Dear colleague,

The current through your aluminium junction in series with the niobium resonator follows, at second order in the Josephson energy $E_J$, from one probability density $P(E)$. Below I take each parameter to its small and large limits, locate the crossovers, and put in your resonance frequency $\omega_0/2\pi=6$~GHz and characteristic impedance $Z=150\,\Omega$.

\section*{Premises and scales}

I take the junction to be the element $-E_J\cos\phi$, with constant $E_J$ and no quasiparticles. It is biased by a voltage $V$ through a linear circuit that stays in equilibrium at temperature $T$. The two metals enter through $E_J$ and that circuit. I write $e>0$, $\beta=1/k_BT$, $I_c=2eE_J/\hbar$ and $R_Q=h/4e^2=6453\,\Omega$.

The phase is $\phi=2e\,Vt/\hbar+\varphi$. The fluctuation $\varphi$ of a linear circuit is Gaussian, so $\langle e^{i\varphi(t)}e^{-i\varphi(0)}\rangle=e^{J(t)}$ with $J(t)=\langle[\varphi(t)-\varphi(0)]\varphi(0)\rangle$. The fluctuation-dissipation theorem gives
\begin{equation}\label{J}
\begin{aligned}
J(t)&=2\int_{-\infty}^{\infty}\frac{d\omega}{\omega}\frac{\mathrm{Re}\,Z_t(\omega)}{R_Q}\frac{e^{-i\omega t}-1}{1-e^{-\beta\hbar\omega}}\\
&=2\int_0^{\infty}\frac{d\omega}{\omega}\frac{\mathrm{Re}\,Z_t(\omega)}{R_Q}\Big[\coth\frac{\beta\hbar\omega}{2}(\cos\omega t-1)-i\sin\omega t\Big],
\end{aligned}
\end{equation}
where $Z_t$ is the impedance seen by the junction, its own capacitance included. Each exponential in the cosine has amplitude $E_J/2$, so the golden rule gives the rates $(\pi E_J^2/2\hbar)P(\pm2e\,V)$ for pair transfer along and against the bias. Their difference times $2e$ is
\begin{equation}\label{I}
I(V)=\frac{\pi eE_J^2}{\hbar}\big[P(2e\,V)-P(-2e\,V)\big],\qquad
P(E)=\int_{-\infty}^{\infty}\frac{dt}{2\pi\hbar}\,e^{J(t)+iEt/\hbar}.
\end{equation}
Here $P(E)$ is the probability density for handing the energy $E$ to the circuit. It is normalised because $J(0)=0$, and the symmetry $J(t-i\beta\hbar)=J(-t)$ gives detailed balance, $P(-E)=e^{-\beta E}P(E)$.

My model for the circuit is
\begin{equation}\label{Z}
\mathrm{Re}\,Z_t=\frac{\pi\omega_0Z}{2}\big[\delta(\omega-\omega_0)+\delta(\omega+\omega_0)\big]+\frac{R}{1+\omega^2/\omega_c^2}.
\end{equation}
The first term is a parallel $LC$ circuit with $Z=\sqrt{L/C}$. The second is a bias resistance $R$ shunted by a capacitance $C_b$, with $\omega_c=1/RC_b$ and cutoff energy $\Lambda=\hbar\omega_c$. Since $J$ is linear in $\mathrm{Re}\,Z_t$, it splits into $J_m+J_R$, and $P$ is the convolution of a mode part $P_m$ with a resistor part $P_R$.

Resistances enter divided by $R_Q$, and $P$ is an inverse energy. Dimensional analysis therefore leaves
\begin{equation}\label{groups}
\begin{gathered}
I=\frac{eE_J^2}{\hbar^2\omega_0}\,f\Big(\frac{2e\,V}{\hbar\omega_0};r,\rho,x,\frac{\Lambda}{\hbar\omega_0}\Big),\\
r=\frac{\pi Z}{R_Q},\qquad\rho=\frac{R}{R_Q},\qquad x=\beta\hbar\omega_0,
\end{gathered}
\end{equation}
with a dimensionless function $f$. If you multiply $V$, $T$, $\omega_0$ and $\omega_c$ by a common factor at fixed $E_J$, $Z$ and $R$, the current is divided by that factor.

Your resonator has $\hbar\omega_0=24.8\,\mu$eV and $r=0.0730$. For the rest I assume $T=20$~mK, $R=20\,\Omega$, $\omega_c/2\pi=20$~GHz and $E_J=0.05\,\mu$eV; results that depend on these values belong to the model circuit. They give $k_BT=1.72\,\mu$eV, $\Lambda=82.7\,\mu$eV, $x=14.4$, $\rho=0.00310$ and $I_c=24.3$~pA.

The limit of small impedance can be taken for any circuit. To first order in $J$ and for $E\ne0$, equation \eqref{I} gives $P(E)=2\,\mathrm{Re}\,Z_t(E/\hbar)/[R_QE(1-e^{-\beta E})]$. Detailed balance cancels the thermal factor in the current, leaving
\begin{equation}\label{weak}
I=\frac{I_c^2}{2}\,\frac{\mathrm{Re}\,Z_t(2e\,V/\hbar)}{V}.
\end{equation}
At this order the power $IV$ equals the mean power that a current of amplitude $I_c$ at the Josephson frequency dissipates in $Z_t$.

\section*{The mode: coupling and temperature}

Set $R=0$ and let $n=1/(e^x-1)$. The delta functions in \eqref{Z} give
\begin{equation}\label{Jm}
J_m=r\big[(n+1)(e^{-i\omega_0t}-1)+n(e^{i\omega_0t}-1)\big].
\end{equation}
The generating function of the modified Bessel functions $\mathcal I_k$ turns $e^{J_m}$ into a Fourier series, so that
\begin{equation}\label{pk}
\begin{gathered}
P_m(E)=\sum_{k=-\infty}^{\infty}p_k\,\delta(E-k\hbar\omega_0),\\
p_k=e^{-r(2n+1)+kx/2}\,\mathcal I_k\big(2r\sqrt{n(n+1)}\big).
\end{gathered}
\end{equation}
The current consists of lines at $V_k=k\hbar\omega_0/2e$, spaced by $12.4\,\mu$V. Line $k\ge1$ has the net weight $q_k=p_k-p_{-k}$ and the area $\int I\,dV=\pi E_J^2q_k/2\hbar$.

At $T=0$, expanding $\exp(re^{-i\omega_0t})$ gives the Poisson weights
\begin{equation}\label{poisson}
p_k=e^{-r}\frac{r^k}{k!},\qquad k\ge0,
\end{equation}
whose mean and variance both equal $r$. For $r\ll1$ the first line has $p_1=r(1-r+\dots)$, and its leading term is the weight contained in \eqref{weak}. For your resonator $p_0=0.930$ and $p_1=0.0679$, which is 7.04 per cent below the first-order value. The second line has $r/2=0.0365$ times the area of the first.

For $r\gg1$, put $z=(k-r)/\sqrt r$ and apply Stirling's formula at fixed $z$:
\begin{equation}
p_k=\frac{e^{-z^2/2}}{\sqrt{2\pi r}}\Big[1+\frac{z^3-3z}{6\sqrt r}+O(1/r)\Big].
\end{equation}
The envelope is a Gaussian of relative width $r^{-1/2}$, centred on the charging energy $r\hbar\omega_0=2e^2/C$ of one pair, and its leading correction is a skew. Since $p_k/p_{k-1}=r/k$, the first line overtakes the elastic weight $p_0$ at $r=1$, where $p_1$ also reaches its maximum. This crossover lies at $Z=R_Q/\pi=2054\,\Omega$, so your resonator is on the weak-coupling side.

At finite temperature, \eqref{pk} and the power series of $\mathcal I_1$ give
\begin{equation}\label{q1}
\begin{aligned}
q_1&=e^{-r(2n+1)}\frac{\mathcal I_1\big(2r\sqrt{n(n+1)}\big)}{\sqrt{n(n+1)}}\\
&=re^{-r(2n+1)}\Big[1+\frac{r^2n(n+1)}{2}+\dots\Big].
\end{aligned}
\end{equation}
For $x\gg1$ the occupation is $n\simeq e^{-x}$, and $q_1=re^{-r}[1-(2r-r^2/2)n+O(n^2)]$. The thermal correction carries a factor $r$ because stimulated emission and absorption cancel at lowest order in the coupling. At the assumed temperature it is below one part in a million.

For $x\to0$ at fixed $r$, the argument of the Bessel function is $\xi=r/\sinh(x/2)\simeq2r/x$. I use $\mathcal I_1(\xi)\simeq e^\xi(1-3/8\xi)/\sqrt{2\pi\xi}$, and the exponents combine to $-r\tanh(x/4)$. Hence
\begin{equation}
q_1=\frac{x^{3/2}}{\sqrt{4\pi r}}\Big[1-\Big(\frac r4+\frac{3}{16r}\Big)x+O(x^2)\Big],
\end{equation}
and the line fades as $T^{-3/2}$.

A weakly coupled mode thus has two thermal scales. It becomes populated near $T=\hbar\omega_0/k_B=288$~mK. The area of its first line crosses over when the exponent $r(2n+1)$ in \eqref{q1} reaches one, at $T=\hbar\omega_0/(2k_B\,\mathrm{artanh}\,r)$. Under my premises of constant $E_J$ and no quasiparticles, that is 1.97~K.

\section*{The resistor at zero temperature}

Now set $Z=0$ and $T=0$, so that $P_R$ vanishes for $E<0$. With $u=E/\Lambda$ and $s=i\omega_ct$, the function $e^{J_R}$ is the Laplace transform of $\Lambda P_R$ with respect to $u$. Equation \eqref{J} gives $J_R=-2\rho F(s)$, where
\begin{equation}
\begin{aligned}
F(s)&=\int_0^\infty\frac{(1-e^{-sv})\,dv}{v(1+v^2)}\\
&=\ln s+\gamma-\mathrm{Ci}(s)\cos s+\Big[\frac\pi2-\mathrm{Si}(s)\Big]\sin s.
\end{aligned}
\end{equation}
Here $\gamma$ is Euler's constant, and Si and Ci are the sine and cosine integrals. Their expansions yield
\begin{equation}\label{F}
F(s)=\begin{cases}
\ln s+\gamma+s^{-2}+O(s^{-4}),&s\to\infty,\\
\frac{\pi}{2}s+\frac{1}{2}s^2\big(\ln s+\gamma-\frac{3}{2}\big)+O(s^3),&s\to0.
\end{cases}
\end{equation}

Low energies correspond to large $s$, where $e^{J_R}\simeq e^{-2\gamma\rho}s^{-2\rho}(1-2\rho/s^2)$. Since $s^{-a}$ is the transform of $u^{a-1}/\Gamma(a)$,
\begin{equation}\label{power}
P_R=\frac{e^{-2\gamma\rho}}{\Lambda\,\Gamma(2\rho)}\,u^{2\rho-1}\Big[1-\frac{u^2}{1+2\rho}+O(u^4)\Big].
\end{equation}
For $0<2e\,V\ll\Lambda$ the current therefore follows $I\propto V^{2R/R_Q-1}$. This law has two crossovers in $R$. At $R=R_Q/2$ the current changes from falling to rising with voltage. At $R=R_Q$ the ratio $I/V$ changes from diverging to vanishing as $V\to0$. The model circuit has the exponent $-0.9938$, to be compared with $-1$ from \eqref{weak}.

High energies are governed by the terms of $e^{J_R}$ that are not analytic at $s=0$, which begin with $-\rho s^2\ln s+\pi\rho^2s^3\ln s$. A tail $u^{-m}$ contributes $(-1)^ms^{m-1}\ln s/(m-1)!$ to a Laplace transform. Matching the terms with $m=3$ and $m=4$ gives
\begin{equation}
P_R=\frac{2\rho}{\Lambda u^3}\Big[1+\frac{3\pi\rho}{u}+\dots\Big],\qquad u\gg\max(1,\rho).
\end{equation}
The current thus ends in a $V^{-3}$ tail whose exponent is independent of $R$. For $\rho\ll1$ the two asymptotes of $\Lambda P_R$ are $2\rho/u$ and $2\rho/u^3$. They meet at $V=\Lambda/2e$, which is $41.4\,\mu$V in the model.

For $\rho\gg1$, the function $e^{J_R}$ decays while $\omega_c|t|$ is still small, and the second line of \eqref{F} gives
\begin{equation}
J_R\simeq-i\pi\rho\,\omega_ct-\rho(\omega_ct)^2\ln\frac{1}{\omega_c|t|}.
\end{equation}
The first term centres $P_R$ on $E_b=\pi\rho\Lambda=2e^2/C_b$. The second cuts off the time integral at $\omega_c|t|\sim(\rho\ln\rho)^{-1/2}$, so to leading logarithmic order the peak has a Gaussian core of variance $\rho\Lambda^2\ln\rho$. Its relative width $\pi^{-1}\sqrt{\ln\rho/\rho}$ tends to zero. A large resistance therefore concentrates the current at $V=e/C_b$, with the Coulomb blockade described by \eqref{power} at low voltage.

\section*{The resistor at finite temperature}

Writing $\coth(\beta\hbar\omega/2)=1+2/(e^{\beta\hbar\omega}-1)$ separates a thermal part of $J_R$. For $k_BT\ll\Lambda$ at fixed $\rho$, the cutoff drops out of this part, which integrates to $-2\rho\ln(\sinh\tau/\tau)$ with $\tau=\pi t/\beta\hbar$. Adding the long-time form $-2\rho[\ln(i\omega_ct)+\gamma]$ of the zero-temperature part gives
\begin{equation}
e^{J_R}=\frac{D}{(2i\sinh\tau)^{2\rho}},\qquad D=\Big(\frac{2\pi e^{-\gamma}k_BT}{\Lambda}\Big)^{2\rho}.
\end{equation}
Shifting the time contour by $-i\beta\hbar/2$ turns $2i\sinh\tau$ into $2\cosh\tau$, and the Fourier transform becomes Euler's beta integral. For $|E|\ll\Lambda$ the result is
\begin{equation}\label{PT}
P_R=\frac{\beta D}{4\pi^2}\,e^{\pi y}\frac{|\Gamma(\rho+iy)|^2}{\Gamma(2\rho)},\qquad y=\frac{\beta E}{2\pi}.
\end{equation}
With $y=eV/\pi k_BT$, the current is
\begin{equation}\label{IT}
I=\frac{eE_J^2\beta D}{2\pi\hbar}\,\sinh(\pi y)\frac{|\Gamma(\rho+iy)|^2}{\Gamma(2\rho)}.
\end{equation}
Curves of $IT^{1-2\rho}$ against $V/T$ at different temperatures therefore coincide in this range.

A Taylor expansion at small $y$ and Stirling's series at large $y$, both at fixed $\rho$, give
\begin{equation}
I=\begin{cases}
GV\big[1+\big(\frac{\pi^2}{6}-\psi'(\rho)\big)y^2+\dots\big],&y\to0,\\
I_{T=0}(V)\Big[1+\dfrac{\rho(\rho-1)(2\rho-1)}{6y^2}+\dots\Big],&y\to\infty.
\end{cases}
\end{equation}
Here $\psi$ is the digamma function, $I_{T=0}$ is the leading power law from \eqref{power}, and
\begin{equation}\label{G}
G=\frac{(\beta E_J)^2D}{4R_Q}\frac{\Gamma(\rho)^2}{\Gamma(2\rho)}\propto T^{2\rho-2}.
\end{equation}
Temperature thus replaces the power law by a linear branch at low voltage. Since $\psi'$ decreases and $\psi'(1)=\pi^2/6$, the curve bends below the line $GV$ for $R<R_Q$ and above it for $R>R_Q$.

For $\rho\ll1$ we have $\psi'(\rho)\simeq\rho^{-2}$, so the linear branch ends at $y\sim\rho$. To resolve that region I use $\Gamma(\rho+iy)=\Gamma(1+\rho+iy)/(\rho+iy)$ and $|\Gamma(1+iy)|^2=\pi y/\sinh\pi y$ in \eqref{PT}:
\begin{equation}\label{lorentz}
P_R\simeq\frac D\pi\,\frac{W}{W^2+E^2}\,\frac{\beta E}{1-e^{-\beta E}},\qquad W=2\pi\rho k_BT.
\end{equation}
The leading relative correction is $2\rho[\gamma+\mathrm{Re}\,\psi(1+iy)]$, which vanishes at the centre of the line. The current becomes
\begin{equation}\label{zero}
I\simeq\frac{eE_J^2\beta D}{\hbar}\,\frac{2e\,VW}{W^2+(2e\,V)^2}.
\end{equation}
It crosses over from a linear rise to a $1/V$ fall at $2e\,V=W$, where it peaks at $eE_J^2\beta D/2\hbar$. The position of this peak is proportional to $RT$, while its height depends on $R$ through $D$. In the model $D=0.984$ and $W=0.0336\,\mu$eV.

The opposite limit of the cutoff is $\Lambda\ll k_BT$. Replacing the hyperbolic cotangent in \eqref{J} by $2/\beta\hbar\omega$ gives
\begin{equation}
\mathrm{Re}\,J_R=-\frac W\hbar\Big[|t|-\frac{1-e^{-\omega_c|t|}}{\omega_c}\Big].
\end{equation}
For $W\ll\Lambda$ the decay takes place at $\omega_c|t|\gg1$, where $\mathrm{Re}\,J_R\simeq-W|t|/\hbar+W/\Lambda$. The core of the line is again a Lorentzian of half-width $W$, with its weight raised by the fraction $W/\Lambda$. For $W\gg\Lambda$ the decay takes place at $\omega_c|t|\ll1$, where $\mathrm{Re}\,J_R\simeq-W\Lambda t^2/2\hbar^2$. The line is then a Gaussian of variance $W\Lambda=2k_BTE_b$. The width changes from growing as $T$ to growing as $\sqrt T$ at $W\sim\Lambda$. To reach this crossover at the assumed $R$ and $T$, you would have to lower $\omega_c/2\pi$ to $W/h=8.12$~MHz.

\section*{Mode and resistor together}

The convolution places a copy of $P_R$ on each line, $P(E)=\sum_kp_kP_R(E-k\hbar\omega_0)$. The term $k=0$ contributes the current \eqref{zero} multiplied by $p_0$. In the model this is a peak of 0.161~pA at $16.8$~nV.

To give the resonator a loss, I replace the delta function in $\mathrm{Re}\,Z_t/\omega$ by a Lorentzian of the same weight and of full width $\kappa=\omega_0/Q$, with $Q\gg1$. I assume $Q=500$. For $n\to0$, the factor $e^{-i\omega_0t}$ in \eqref{Jm} becomes $e^{-i\omega_0t-\kappa|t|/2}$, so line $k$ acquires the half-width $k\hbar\kappa/2$. Half-widths add when Lorentzians are convolved, and by \eqref{lorentz} line $k\ge1$ contributes
\begin{equation}\label{line}
I\simeq\frac{eE_J^2}{\hbar}\,\frac{q_kDW_k}{W_k^2+(2e\,V-k\hbar\omega_0)^2},\qquad W_k=W+\frac{k\hbar\kappa}{2}.
\end{equation}
The premises here are $\rho\ll1$, $x\gg1$ and $k_BT\ll\Lambda$, with both $W_k$ and the detuning small compared with $k_BT$. In the model $k_BT/\Lambda$, $W_1/k_BT$ and $W_2/k_BT$ are each below one tenth. The heights $\hat I_k=eE_J^2q_kD/\hbar W_k$ and the widths of the first two lines are as follows.

\begin{center}
\begin{tabular}{cccc}
line & $V_k$ ($\mu$V) & half-width $W_k/2e$ (nV) & $\hat I_k$ (pA)\\
\hline
first & 12.4 & 29.2 & 0.696\\
second & 24.8 & 41.6 & 0.0178
\end{tabular}
\end{center}

Inserting $q_1=re^{-r}$ and $r=2e^2Z/\hbar$ displays the dependence on the quality factor:
\begin{equation}\label{Q}
\hat I_1=\frac{I_c^2}{2}\,\frac{Z}{V_1}\,e^{-r}D\,\frac{Q}{1+Q/Q_*},\qquad Q_*=\frac{x}{4\pi\rho}.
\end{equation}
For $Q\ll Q_*$ the height grows in proportion to $Q$, with relative correction $-Q/Q_*$. Its leading term is \eqref{weak} with $\mathrm{Re}\,Z_t(\omega_0)=QZ$, multiplied by $e^{-r}D$. For $Q\gg Q_*$ the height saturates at a value proportional to $D/RT$, with relative correction $-Q_*/Q$, and the noise of the bias resistor sets the width. The model has $Q_*=370$, so its resistor supplies the larger share of $W_1$, namely 57 per cent.

How much current do you gain from a better resonator? The figure shows the height \eqref{Q} against $Q$ for your $\omega_0$ and $Z$, with $T=20$~mK, $E_J=0.05\,\mu$eV and $\omega_c$ held fixed: for $R=20\,\Omega$ it bends away from the linear rise near $Q_*$, where the two asymptotes cross, and approaches 1.21~pA. With four times the resistance the crossover moves down to $Q=92$ and the plateau drops to about a quarter, so beyond $Q_*$ you gain more from lowering $R$ than from raising $Q$.

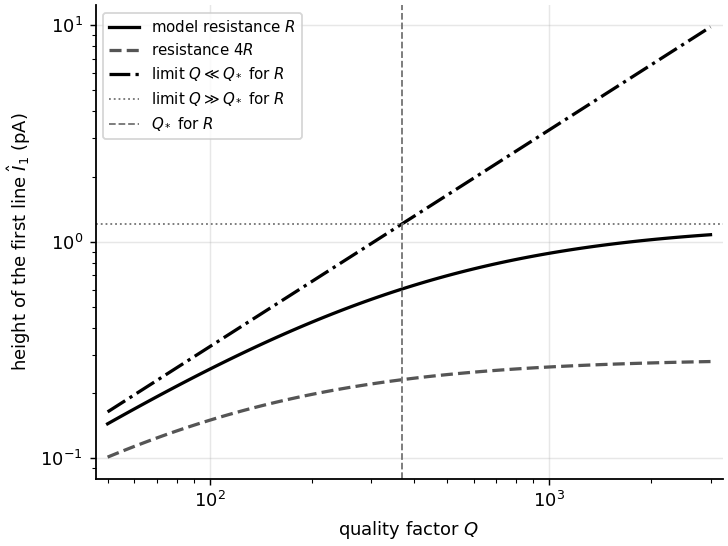

\section*{The range of the Josephson energy}

Equation \eqref{I} treats the circuit as undisturbed by the current. This premise imposes three conditions on $E_J$.

First, the mean drop $RI$ must be small compared with $V$. For the resistor at $T=0$, equation \eqref{I} gives $RI/V=\pi^2\rho E_J^2P_R(E)/E$ at $E=2e\,V$. By \eqref{power} this ratio scales as $V^{2\rho-2}$, so for $R<R_Q$ the condition sets a lower limit on the voltage at any $E_J$. At finite temperature and $\rho\ll1$, equation \eqref{G} and the elastic weight give the zero-bias ratio $p_0RG\simeq p_0D(\beta E_J)^2/2$. In the model it would reach one at $E_J=2.55\,\mu$eV.

Second, the drop must not shift the first line by its own width, which requires $2eR\hat I_1\ll W_1$. The two sides would be equal at $E_J=2.29\,\mu$eV.

Third, the resonator must stay near its equilibrium state. On the first line each pair deposits one quantum, and the quanta decay at the rate $\kappa$. Balancing the two rates gives the added occupation
\begin{equation}
N=\frac{\hat I_1}{2e\kappa}=\frac{E_J^2q_1D}{2\hbar\kappa W_1},
\end{equation}
which must satisfy $N\ll1$. It grows as $Q^2$ below $Q_*$ and as $Q$ above, so raising $Q$ past $Q_*$ keeps filling the resonator while the current saturates. The assumed $E_J$ gives $N=0.0288$, and $N$ would reach one at $E_J=0.295\,\mu$eV. This is the tightest of the three conditions in the model: to keep the resonator near its ground state at the top of the first line, you need $I_c^2$ small compared with the square of 143~pA.